\subsection*{Premises and conventions}

I want the long-run avalanche rate $m$ of a single-photon avalanche diode (SPAD) that recharges through a resistor while light of constant intensity falls on it. I measure the time $t$ from the most recent avalanche and use these premises.

\begin{enumerate}
\item Carriers that could start an avalanche appear as a Poisson process of constant rate. Each one triggers independently, with a probability set by the bias at its arrival. A carrier that fails to trigger leaves the bias unchanged.
\item An avalanche and its quenching take no time and remove the whole excess bias $V_0$. There is no afterpulsing and no cross-talk from other pixels.
\item The diode capacitance $C$ recharges through a constant resistance $R$, and the triggering probability is proportional to the excess bias $V$.
\item Every avalanche is counted once, including one that starts during an incomplete recharge.
\end{enumerate}

The third premise gives $RC\,dV/dt=V_0-V$ with $V(0)=0$. With $s=RC$ the solution is $V=V_0(1-e^{-t/s})$, so the triggering efficiency relative to its fully recovered value is
\begin{equation}
\eta(t)=1-e^{-t/s}.
\label{eq:eta}
\end{equation}
I write $n$ for the trigger rate at full recovery, that is, the carrier rate times the fully recovered triggering probability. The dimensionless flux is $a=ns$, with $n>0$ and $s>0$.

\subsection*{Distribution of the intervals}

A Poisson process thinned with a time-dependent probability has a time-dependent rate equal to the product of the two. Given that no avalanche has occurred since $t=0$, the probability of one between $t$ and $t+dt$ is therefore $n\,\eta(t)\,dt$ to first order in $dt$. Let $S(t)$ be the probability that the interval exceeds $t$. Then
\begin{equation}
\frac{dS}{dt}=-n\left(1-e^{-t/s}\right)S,\qquad S(0)=1.
\end{equation}
I divide by $S$ and integrate from $0$ to $t$:
\begin{equation}
S(t)=\exp\left[-n\left(t-s+s\,e^{-t/s}\right)\right].
\end{equation}
In terms of $u=t/s$ this reads
\begin{equation}
S=e^{-a\,g(u)},\qquad g(u)=u-1+e^{-u}.
\label{eq:S}
\end{equation}

The probability density of the interval is $-dS/dt$. Its mean $T$ follows by integration by parts:
\begin{equation}
T=\int_0^\infty t\left(-\frac{dS}{dt}\right)dt=\int_0^\infty S(t)\,dt .
\label{eq:T}
\end{equation}
The boundary term $-tS$ vanishes at $t=0$. It also vanishes as $t\to\infty$, because (\ref{eq:S}) gives $S\le e^{a}e^{-nt}$. The same bound makes $T$ finite.

Each avalanche returns the diode to the same state, and the Poisson process has no memory. The intervals are therefore independent and identically distributed. For such intervals with a finite mean, the renewal theorem states that the number of avalanches divided by the elapsed time tends to $1/T$ with probability one. Hence $m=1/T$.

\subsection*{Closed form of the rate}

From (\ref{eq:S}) and (\ref{eq:T}),
\begin{equation}
T=s\,e^{a}\int_0^\infty e^{-au}\exp\left(-a e^{-u}\right)du .
\end{equation}
I substitute $y=a e^{-u}$. Then $du=-dy/y$ and $e^{-au}=(y/a)^a$, while the limits $u=0$ and $u\to\infty$ become $y=a$ and $y\to0$. Reversing the limits absorbs the minus sign:
\begin{equation}
T=s\,e^{a}a^{-a}\int_0^a y^{a-1}e^{-y}\,dy
 =s\,e^{a}a^{-a}\,\gamma(a,a).
\end{equation}
Here $\gamma(p,x)=\int_0^x y^{p-1}e^{-y}dy$ is the lower incomplete gamma function, without division by $\Gamma(p)$. The rate is
\begin{equation}
m=\frac{a^{a}e^{-a}}{s\,\gamma(a,a)},\qquad a=ns .
\label{eq:m}
\end{equation}

I check two cases. At $a=1$ the integral is elementary, $\gamma(1,1)=1-e^{-1}$, and the mean interval is $T=(e-1)s$. For general $a$, the factor $e^{-y}$ in the integrand lies between $e^{-a}$ and $1$, so $\gamma(a,a)$ lies between $e^{-a}a^{a}/a$ and $a^{a}/a$. Inserting these bounds in (\ref{eq:m}) gives
\begin{equation}
n\,e^{-ns}\le m\le n .
\label{eq:low}
\end{equation}
Thus $m/n\to1$ as $ns\to0$: at low flux the count rate approaches the trigger rate $n$ of the fully recovered diode.

\subsection*{The square-root law}

For large $a$ the survival probability falls before the recharge is complete, so I need $g$ near $u=0$. For $w\ge0$ the inequalities $w-w^2/2\le1-e^{-w}\le w$ hold. Since $g(u)=\int_0^u(1-e^{-w})\,dw$, integration gives
\begin{equation}
\frac{u^2}{2}-\frac{u^3}{6}\le g(u)\le\frac{u^2}{2}.
\label{eq:gbounds}
\end{equation}
I rescale with $u=v/\sqrt a$:
\begin{equation}
\sqrt a\,\frac{T}{s}=J(a),\qquad
J(a)=\int_0^\infty \exp\left[-a\,g\left(\frac{v}{\sqrt a}\right)\right]dv .
\label{eq:J}
\end{equation}
By (\ref{eq:gbounds}) the exponent tends to $-v^2/2$ at each fixed $v$ as $a\to\infty$.

To take the limit under the integral I need an integrable bound that does not depend on $a$. From $e^{w}\ge1+w$ I get $1-e^{-w}\ge w/(1+w)$. For $0\le w\le u$ this is at least $w/(1+u)$. Integrating over $w$ gives $g(u)\ge u^2/[2(1+u)]$, and therefore, for $a\ge1$,
\begin{equation}
a\,g\left(\frac{v}{\sqrt a}\right)\ge\frac{v^2}{2(1+v/\sqrt a)}\ge\frac{v^2}{2(1+v)} .
\label{eq:dom}
\end{equation}
For $v\ge1$ the last expression is at least $v/4$, so its negative exponential is integrable. Dominated convergence then gives
\begin{equation}
\lim_{a\to\infty}J(a)=\int_0^\infty e^{-v^2/2}dv=\sqrt{\frac{\pi}{2}} .
\end{equation}
Since $m=\sqrt a/(sJ)$ and $a=ns$, the high-flux law is
\begin{equation}
m\sim\sqrt{\frac{2n}{\pi s}}\qquad (ns\to\infty),
\label{eq:sqrt}
\end{equation}
where $\sim$ means that the ratio of the two sides tends to one. In this limit, four times the trigger rate $n$ at fixed $s$ gives twice the count rate.

The upper bound in (\ref{eq:gbounds}) also gives $J(a)\ge\sqrt{\pi/2}$ for every $a>0$. The right-hand side of (\ref{eq:sqrt}) is therefore an upper bound on $m$ at any flux.

The two upper bounds on $m$, the trigger rate $n$ from (\ref{eq:low}) and the square-root law (\ref{eq:sqrt}), are plotted together with the exact rate (\ref{eq:m}) against $n$, for a fixed recovery time $s=5$ ns. The exact rate stays below both bounds: it follows the first at low flux and bends over towards the second at high flux.

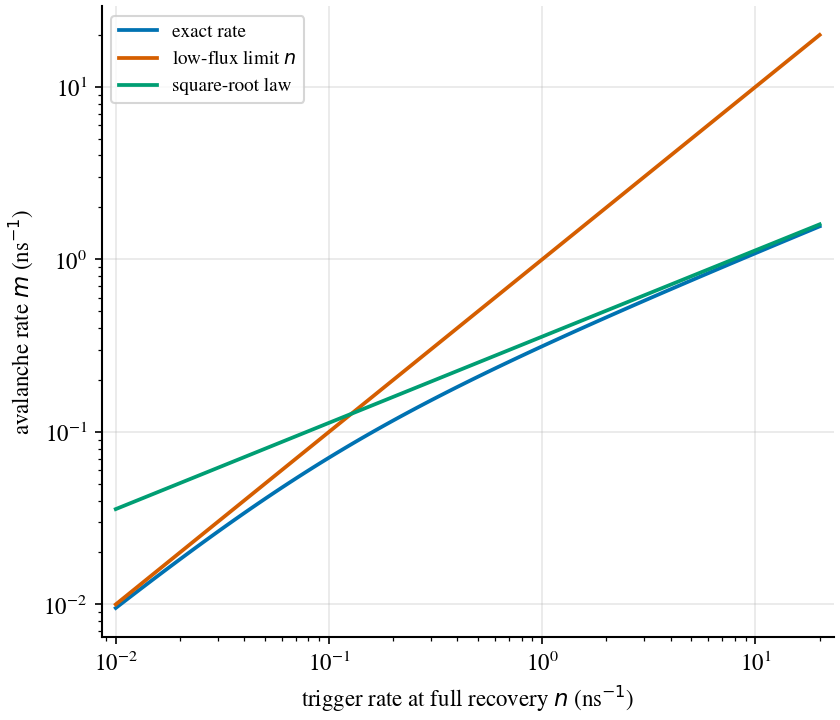

\subsection*{The constant offset}

A ratio that tends to one leaves room for a finite difference, so I work out the next term. Let $p=a\,g(v/\sqrt a)$ and $q=v^2/2$. By (\ref{eq:gbounds}), $0\le q-p\le v^3/(6\sqrt a)$. Since $1-e^{-x}\le x$ for $x\ge0$,
\begin{equation}
0\le\sqrt a\left(e^{-p}-e^{-q}\right)\le\sqrt a\,(q-p)\,e^{-p}\le\frac{v^3}{6}\,\exp\left[-\frac{v^2}{2(1+v)}\right],
\end{equation}
where the last step uses (\ref{eq:dom}). The bound is integrable and independent of $a$. The Taylor series $g(u)=u^2/2-u^3/6+O(u^4)$ shows that the middle expression tends to $(v^3/6)e^{-v^2/2}$ at fixed $v$. Dominated convergence gives
\begin{equation}
\lim_{a\to\infty}\sqrt a\left[J(a)-\sqrt{\frac{\pi}{2}}\right]
=\frac16\int_0^\infty v^3e^{-v^2/2}dv=\frac13 .
\end{equation}
With (\ref{eq:J}), and with $s$ held fixed, the mean interval is
\begin{equation}
T=\sqrt{\frac{\pi s}{2n}}+\frac{1}{3n}+o\left(\frac1n\right).
\end{equation}
Let $T_0=\sqrt{\pi s/(2n)}$. Expanding the reciprocal gives $1/T=1/T_0-1/(3nT_0^2)+o(1)$, and $nT_0^2=\pi s/2$. Hence
\begin{equation}
m=\sqrt{\frac{2n}{\pi s}}-\frac{2}{3\pi s}+o(1)\qquad(n\to\infty).
\label{eq:offset}
\end{equation}
The count rate approaches a square-root curve shifted down by the constant $2/(3\pi s)$.

\subsection*{Numerical illustration}

I take a pixel of a 3D-stacked silicon SPAD sensor with recovery time $s=5$ ns and a fully recovered trigger rate $n=1$ per nanosecond. Under the premises above, the pixel enters the result through these two numbers alone. The dimensionless flux is $a=ns=5.0$.

Equation (\ref{eq:m}) gives a mean interval of 3.19 ns and an avalanche rate
\begin{equation}
m=0.314\ \mathrm{ns}^{-1}.
\end{equation}
The ratio $m/n$ is 0.314, which is the avalanche rate as a fraction of the rate that a permanently recovered diode would have.

The square-root law (\ref{eq:sqrt}) gives 0.357 ns$^{-1}$, which is 13.8\% above the value from (\ref{eq:m}). With the constant offset of (\ref{eq:offset}) included, the estimate is 0.314 ns$^{-1}$, and the difference shrinks to 0.25\%.